\section*{Dipole--dipole force constants and Fourier interpolation}

\subsection*{1. Conventions and premises}

Hartree atomic units, $e=4\pi\varepsilon_0=1$. The crystal is an insulator with lattice vectors $\mathbf R$, reciprocal vectors $\mathbf G$, cell volume $\Omega$ and atoms $\kappa$ at $\mathbf R+\boldsymbol\tau_\kappa$. With $E$ the energy and $\mathbf u$ the displacements, the force constants and their transform are
\begin{equation}
C_{\kappa\alpha,\kappa'\beta}(\mathbf R)=\frac{\partial^2E}{\partial u_{\kappa\alpha}(\mathbf 0)\,\partial u_{\kappa'\beta}(\mathbf R)},\qquad
\tilde C_{\kappa\kappa'}(\mathbf q)=\sum_{\mathbf R}C_{\kappa\kappa'}(\mathbf R)\,e^{i\mathbf q\cdot\mathbf R}.
\end{equation}
Omitted Cartesian indices indicate $3\times3$ blocks. The separation of a pair is $\mathbf d=\mathbf R+\boldsymbol\tau$, with $\boldsymbol\tau=\boldsymbol\tau_{\kappa'}-\boldsymbol\tau_\kappa$. The results hold under four premises.

\begin{enumerate}
\item[P1.] The lattice is harmonic, the electrons follow adiabatically, and fields are electrostatic. A rigid translation produces no force.
\item[P2.] A displacement creates the dipole $p_{\alpha'}=\sum_\alpha Z^*_{\kappa,\alpha'\alpha}u_{\kappa\alpha}$. The Born tensors $Z^*_\kappa$ are defined at zero macroscopic field and obey neutrality, $\sum_\kappa Z^*_\kappa=0$.
\item[P3.] At long range these are point dipoles in a homogeneous medium with the electronic (clamped-ion) dielectric tensor $\epsilon$, symmetric and positive definite.
\item[P4.] The force constants are those of P3 plus a remainder $C^{\rm sr}$ with $\sum_{\mathbf R}|C^{\rm sr}(\mathbf R)|<\infty$ for each element.
\end{enumerate}

\subsection*{2. Real-space force constants}

The potential of a unit charge obeys $-\nabla\cdot\epsilon\nabla\phi=4\pi\delta(\mathbf d)$. Substitute $\mathbf x=\epsilon^{-1/2}\mathbf d$. The operator becomes $-\nabla_x^2$, and $\delta(\mathbf d)=\delta(\mathbf x)/\sqrt{\det\epsilon}$. The Coulomb solution in $\mathbf x$ gives
\begin{equation}
\phi(\mathbf d)=\frac{1}{\sqrt{\det\epsilon}\;D},\qquad
\boldsymbol\Delta=\epsilon^{-1}\mathbf d,\qquad D^2=|\mathbf x|^2=\mathbf d\cdot\boldsymbol\Delta .
\end{equation}
A dipole $\mathbf p$ at the origin has the potential $-\mathbf p\cdot\nabla\phi$. A second dipole $\mathbf p'$ at $\mathbf d$ therefore has the energy
\begin{equation}
\mathbf p'\cdot\nabla(-\mathbf p\cdot\nabla\phi)=\mathbf p\cdot T\,\mathbf p',\qquad T_{\alpha\beta}=-\partial_\alpha\partial_\beta\phi .
\end{equation}
From $\partial_\alpha D=\Delta_\alpha/D$ and $\partial_\alpha\Delta_\beta=(\epsilon^{-1})_{\alpha\beta}$, any smooth $f(D)$ satisfies
\begin{equation}\label{eq:radial}
-\partial_\alpha\partial_\beta f=-\frac{f'}{D}\,(\epsilon^{-1})_{\alpha\beta}-\Big(f''-\frac{f'}{D}\Big)\frac{\Delta_\alpha\Delta_\beta}{D^2}.
\end{equation}
For $f=1/D$, $-f'/D=1/D^3$ and $f''-f'/D=3/D^3$. Insert the dipoles of P2 and differentiate with respect to both displacements. For $\mathbf d\neq0$ this gives $C^{\rm dd}_{\kappa\kappa'}=Z^{*\mathsf T}_\kappa T(\mathbf d)Z^*_{\kappa'}$, that is,
\begin{equation}\label{eq:dd}
C^{\rm dd}_{\kappa\alpha,\kappa'\beta}(\mathbf R)=\sum_{\alpha'\beta'}\frac{Z^*_{\kappa,\alpha'\alpha}Z^*_{\kappa',\beta'\beta}}{\sqrt{\det\epsilon}}
\left[\frac{(\epsilon^{-1})_{\alpha'\beta'}}{D^3}-\frac{3\Delta_{\alpha'}\Delta_{\beta'}}{D^5}\right].
\end{equation}

\subsection*{3. Ewald sum}

The transform of \eqref{eq:dd} requires
\begin{equation}
\tilde T_{\kappa\kappa'}(\mathbf q)=\sum_{\mathbf R:\,\mathbf d\neq0}T(\mathbf d)\,e^{i\mathbf q\cdot\mathbf R}.
\end{equation}
The terms fall as $d^{-3}$, so the series is not absolutely convergent. For $\mathbf q$ off the reciprocal lattice, define it with a factor $e^{-\eta d^2}$ and $\eta\to0^+$. For any $\Lambda>0$ split $\phi=\phi^L+\phi^S$, and likewise $T=T^L+T^S$:
\begin{equation}
\phi^L=\frac{\operatorname{erf}(\Lambda D)}{\sqrt{\det\epsilon}\,D}=\frac{2}{\sqrt{\pi\det\epsilon}}\int_0^\Lambda e^{-t^2D^2}dt,\qquad
\phi^S=\frac{\operatorname{erfc}(\Lambda D)}{\sqrt{\det\epsilon}\,D}.
\end{equation}

\emph{Short-range part.} Equation \eqref{eq:radial} with $y=\Lambda D$ gives
\begin{equation}
T^S_{\alpha\beta}=\frac{1}{\sqrt{\det\epsilon}}\left[B(y)\frac{(\epsilon^{-1})_{\alpha\beta}}{D^3}-A(y)\frac{\Delta_\alpha\Delta_\beta}{D^5}\right],
\end{equation}
\begin{equation}
B=\operatorname{erfc}y+\frac{2y}{\sqrt\pi}e^{-y^2},\qquad A=3B+\frac{4y^3}{\sqrt\pi}e^{-y^2}.
\end{equation}
This part has a Gaussian decay and is summed in real space.

\emph{Smooth part.} Use the variable $\mathbf x$, whose Jacobian cancels $1/\sqrt{\det\epsilon}$, and put $k^2=\mathbf K\cdot\epsilon\mathbf K$. The Gaussian $e^{-t^2x^2}$ transforms to $\pi^{3/2}t^{-3}e^{-k^2/4t^2}$, so
\begin{equation}
\int\phi^L e^{i\mathbf K\cdot\mathbf d}\,d^3d=2\pi\int_0^\Lambda\frac{e^{-k^2/4t^2}}{t^3}\,dt=\frac{4\pi}{k^2}\,e^{-k^2/4\Lambda^2}.
\end{equation}
The operator $-\partial_\alpha\partial_\beta$ multiplies this transform by $K_\alpha K_\beta$. For a function $g$ with transform $\hat g$, Poisson's formula reads
\begin{equation}
\sum_{\mathbf R}g(\mathbf R+\boldsymbol\tau)\,e^{i\mathbf q\cdot\mathbf R}=\frac1\Omega\sum_{\mathbf K=\mathbf q+\mathbf G}\hat g(\mathbf K)\,e^{-i\mathbf K\cdot\boldsymbol\tau}.
\end{equation}
Apply it to $g=T^Le^{-\eta d^2}$. As $\eta\to0$, $\hat g$ tends to the transform of $T^L$ at every $\mathbf K\neq0$, where that transform is continuous.

\emph{Self term.} For $\kappa=\kappa'$ the Poisson sum includes $\mathbf d=0$, which must be removed. The expansion $\operatorname{erf}(\Lambda D)/D=(2\Lambda/\sqrt\pi)(1-\Lambda^2D^2/3+\dots)$ and $\partial_\alpha\partial_\beta D^2=2(\epsilon^{-1})_{\alpha\beta}$ give $T^L(0)=4\Lambda^3\epsilon^{-1}/(3\sqrt{\pi\det\epsilon})$.

Collecting the three pieces,
\begin{equation}\label{eq:ewald}
\begin{aligned}
\tilde T_{\kappa\alpha,\kappa'\beta}(\mathbf q)={}&\frac{4\pi}{\Omega}\sum_{\mathbf K=\mathbf q+\mathbf G}\frac{K_\alpha K_\beta}{\mathbf K\cdot\epsilon\mathbf K}\,
e^{-\mathbf K\cdot\epsilon\mathbf K/4\Lambda^2}\,e^{i\mathbf K\cdot(\boldsymbol\tau_\kappa-\boldsymbol\tau_{\kappa'})}\\
&+\sum_{\mathbf R:\,\mathbf d\neq0}T^S_{\alpha\beta}(\mathbf d)\,e^{i\mathbf q\cdot\mathbf R}
-\delta_{\kappa\kappa'}\frac{4\Lambda^3(\epsilon^{-1})_{\alpha\beta}}{3\sqrt{\pi\det\epsilon}} .
\end{aligned}
\end{equation}
The total is independent of $\Lambda$, because $\phi^L+\phi^S$ is.

\subsection*{4. The non-analytic term}

The real-space series and the series over $\mathbf G\neq0$ converge uniformly for complex $\mathbf q$ near $0$, and their terms are analytic there. Hence both sums are analytic at $\mathbf q=0$. Let $\bar T_{\kappa\kappa'}$ be \eqref{eq:ewald} at $\mathbf q=0$ with the term $\mathbf G=0$ omitted, and set $\bar C_{\kappa\kappa'}=Z^{*\mathsf T}_\kappa\bar T_{\kappa\kappa'}Z^*_{\kappa'}$. In the omitted term the two exponentials are $1+O(q)$. Therefore
\begin{equation}\label{eq:limit}
Z^{*\mathsf T}_\kappa\tilde T_{\kappa\kappa'}(\mathbf q)Z^*_{\kappa'}=\bar C_{\kappa\kappa'}+C^{\rm NA}_{\kappa\kappa'}(\hat{\mathbf q})+O(q),
\end{equation}
\begin{equation}\label{eq:na}
C^{\rm NA}_{\kappa\alpha,\kappa'\beta}=\frac{4\pi}{\Omega}\,\frac{(\mathbf q\cdot Z^*_\kappa)_\alpha\,(\mathbf q\cdot Z^*_{\kappa'})_\beta}{\mathbf q\cdot\epsilon\mathbf q},
\qquad(\mathbf q\cdot Z^*_\kappa)_\alpha=\sum_{\alpha'}q_{\alpha'}Z^*_{\kappa,\alpha'\alpha}.
\end{equation}
$C^{\rm NA}$ depends on the direction of $\mathbf q$ but not on its length or on $\Lambda$; so $\bar C$ is independent of $\Lambda$ too. By P4 the series for $\tilde C^{\rm sr}$ converges uniformly and is continuous. The term $\mathbf G=0$ thus carries the whole direction dependence of the limit of $\tilde C$ at $\mathbf q\to0$.

This term is the force of the macroscopic field. A long wave has the polarization $\mathbf P=\Omega^{-1}\sum_{\kappa'}Z^*_{\kappa'}\mathbf u_{\kappa'}$. The conditions $\boldsymbol{\mathcal E}\parallel\mathbf q$ and $\mathbf q\cdot(\epsilon\boldsymbol{\mathcal E}+4\pi\mathbf P)=0$ give
\begin{equation}
\boldsymbol{\mathcal E}=-4\pi\,\mathbf q\,\frac{\mathbf q\cdot\mathbf P}{\mathbf q\cdot\epsilon\mathbf q},\qquad
Z^{*\mathsf T}_\kappa\boldsymbol{\mathcal E}=-\sum_{\kappa'}C^{\rm NA}_{\kappa\kappa'}\mathbf u_{\kappa'} .
\end{equation}
Omitting $C^{\rm NA}$ at $\mathbf q=0$ therefore means zero macroscopic field.

\subsection*{5. Translational invariance}

P1 requires $\sum_{\kappa'}\tilde C_{\kappa\kappa'}(\mathbf q)\to0$ as $\mathbf q\to0$. Equation \eqref{eq:dd} leaves the on-site block free; choose it so that the dipole part obeys this rule separately. Neutrality gives $\sum_{\kappa'}C^{\rm NA}_{\kappa\kappa'}=0$. The sum of \eqref{eq:limit} over $\kappa'$ then has the same limit in all directions, and a constant cancels it:
\begin{equation}\label{eq:full}
\tilde C^{\rm dd}_{\kappa\kappa'}(\mathbf q)=Z^{*\mathsf T}_\kappa\tilde T_{\kappa\kappa'}(\mathbf q)Z^*_{\kappa'}-\delta_{\kappa\kappa'}\sum_{\kappa''}\bar C_{\kappa\kappa''}.
\end{equation}
The added term is independent of $\mathbf q$, hence on-site, and leaves \eqref{eq:na} unchanged. The remainder $\tilde C^{\rm sr}=\tilde C-\tilde C^{\rm dd}$ obeys the sum rule by subtraction.

Dropping the second line of \eqref{eq:ewald} from both $\tilde T$ and $\bar C$ changes \eqref{eq:full} by force constants of Gaussian decay. These can be moved into $C^{\rm sr}$ without violating P4. So the sum over $\mathbf K$, with its own on-site term, is translationally invariant and carries the whole leading non-analyticity, for any $\Lambda$.

\subsection*{6. Fourier interpolation}

Let $\tilde C$ be known on a regular grid of $N$ points $\mathbf q_j$ that includes $\mathbf q=0$. At that point take both $\tilde C$ and $\tilde C^{\rm dd}$ at zero macroscopic field. The grid defines a superlattice of vectors $\mathbf L$ with $e^{i\mathbf q_j\cdot\mathbf L}=1$.

\emph{Subtract and invert.} The average $N^{-1}\sum_je^{i\mathbf q_j\cdot\mathbf R}$ is $1$ on the superlattice and $0$ on the other lattice vectors. Hence
\begin{equation}
C^N(\mathbf R)\equiv\frac1N\sum_j\big[\tilde C(\mathbf q_j)-\tilde C^{\rm dd}(\mathbf q_j)\big]e^{-i\mathbf q_j\cdot\mathbf R}=\sum_{\mathbf L}C^{\rm sr}(\mathbf R+\mathbf L).
\end{equation}

\emph{Transform and add back.} For each pair $\kappa\kappa'$ let $W$ contain one $\mathbf R$ from each class modulo $\mathbf L$, the one of smallest $|\mathbf d|$. In case of ties, average the next two equations over the choices of $W$. Define
\begin{equation}\label{eq:int}
\tilde C^{\rm int}(\mathbf q)=\sum_{\mathbf R\in W}C^N(\mathbf R)\,e^{i\mathbf q\cdot\mathbf R}+\tilde C^{\rm dd}(\mathbf q).
\end{equation}

\emph{Error.} Each lattice vector is uniquely $\mathbf R+\mathbf L$ with $\mathbf R\in W$. Element by element,
\begin{equation}\label{eq:err}
\big|\tilde C^{\rm int}-\tilde C\big|=\Big|\sum_{\mathbf R\in W}\sum_{\mathbf L\neq0}C^{\rm sr}(\mathbf R+\mathbf L)\,e^{i\mathbf q\cdot\mathbf R}\big(1-e^{i\mathbf q\cdot\mathbf L}\big)\Big|
\le2\sum_{\mathbf R\notin W}|C^{\rm sr}(\mathbf R)|.
\end{equation}
The error vanishes on the grid and, by dominated convergence, as $\mathbf q\to0$. The sum rule and all directional limits are thus reproduced on any such grid. By P4 the bound tends to zero, uniformly in $\mathbf q$, as the grid is refined in all three directions.

Without the subtraction the interpolant is a trigonometric polynomial, with a single limit at $\mathbf q=0$. If two directional limits of an element differ by $J$, it misses one of them by at least $|J|/2$, however fine the grid.

\subsection*{7. Illustration: Ti--O chains in BaTiO$_3$}

Take the tetragonal cell with $a=3.994$~\AA{} and $c=4.034$~\AA{} (compiled room-temperature values, listed by Wikipedia). The mean high-frequency dielectric constant is $5.75$ (compiled value, listed by He, 2017), read here as $(2\epsilon_\perp+\epsilon_\parallel)/3$, with $\parallel$ along the $c$ axis $z$.

The following are assumed, so the results are those of a model:
\begin{itemize}
\item Ti and O alternate along $z$ at the equal spacing $c/2$.
\item $\epsilon_\parallel/\epsilon_\perp=0.9$, which gives $\epsilon_\perp=5.95$ and $\epsilon_\parallel=5.35$.
\item The Born tensors are diagonal, with $zz$ elements $Z_{\rm Ti}=7$ and $Z_{\rm O}=-6$ for the chain atoms. The other three atoms of the cell carry the balance required by neutrality.
\end{itemize}
Units are restored by the factor $e^2/4\pi\varepsilon_0=14.4$~eV\,\AA.

\emph{Pairs.} For $\mathbf d$ along $z$, $D=d/\sqrt{\epsilon_\parallel}$, $|\boldsymbol\Delta|=d/\epsilon_\parallel$ and $\det\epsilon=\epsilon_\perp^2\epsilon_\parallel$. Equation \eqref{eq:dd} becomes
\begin{equation}
C^{\rm dd}_{\kappa z,\kappa'z}=-\frac{2Z_\kappa Z_{\kappa'}}{\epsilon_\perp d^3}.
\end{equation}
The coupling along the chain is screened by the transverse permittivity. It is $24.8$~eV/\AA$^2$ for Ti--O at $d=c/2$ and $-3.61$~eV/\AA$^2$ for Ti--Ti at $d=c$. Both cross terms $C^{\rm dd}uu'$ lower the energy when the Ti atoms move together against the O atoms.

\emph{One chain.} Sum over the O atoms in the chain of a given Ti, using $\sum_{n=-\infty}^{\infty}|n+\tfrac12|^{-3}=14\zeta(3)$:
\begin{equation}
C^{\rm chain}=-\frac{28\,\zeta(3)\,Z_{\rm Ti}Z_{\rm O}}{\epsilon_\perp c^3}=52.1\ \text{eV/\AA}^2 .
\end{equation}

\emph{All chains.} Evaluate the Ti--O element $\bar C_{zz}$ from \eqref{eq:ewald}, with $\boldsymbol\tau=(0,0,c/2)$ and $\Omega=a^2c$. Self and on-site terms are absent since $\kappa\neq\kappa'$. In eV/\AA$^2$:
\begin{center}
\begin{tabular}{cccc}
$\Lambda a$ & sum over $\mathbf G\neq0$ & sum over $\mathbf R$ & $\bar C_{zz}$\\
\hline
4 & 1.82 & 51.76 & 53.58\\
5 & 6.60 & 46.97 & 53.58
\end{tabular}
\end{center}
For $\mathbf q\to0$ perpendicular to $z$, the $zz$ element of \eqref{eq:na} vanishes and the limit is $\bar C_{zz}$. The single chain supplies 97\,\% of it. For $\mathbf q\to0$ along $z$, \eqref{eq:na} adds
\begin{equation}
J=\frac{4\pi Z_{\rm Ti}Z_{\rm O}}{a^2c\,\epsilon_\parallel}=-22.1\ \text{eV/\AA}^2 ,
\end{equation}
and the limit is $31.5$~eV/\AA$^2$. Direct interpolation of this element misses one of the two limits by at least $11.0$~eV/\AA$^2$ on any grid. By \eqref{eq:err}, the interpolant \eqref{eq:int} reproduces both.

The direction-dependent limit \eqref{eq:limit} is seen in the figure, which follows the Ti--O element $\tilde C^{\rm dd}_{zz}$ of this model, made real by the factor $e^{i\mathbf q\cdot\boldsymbol\tau}$, to the zone boundary $q_{\rm ZB}=\pi/a$ along $x$ and $\pi/c$ along $z$. Along $x$ it starts at $\bar C_{zz}=53.6$~eV/\AA$^2$ and stays close to the single-chain value, while along $z$ it starts at $31.5$~eV/\AA$^2$ and falls to zero. The gap $|J|$ between the curves at $\mathbf q\to0$ is what a trigonometric polynomial cannot reproduce.

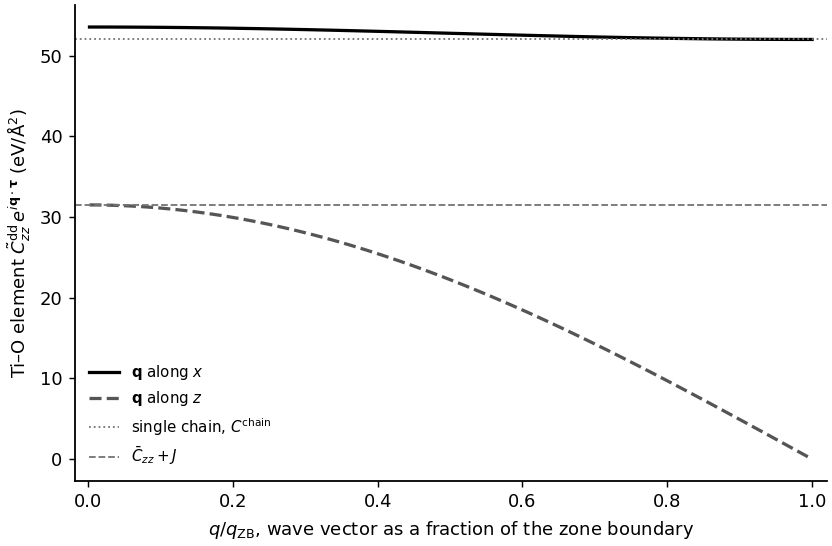

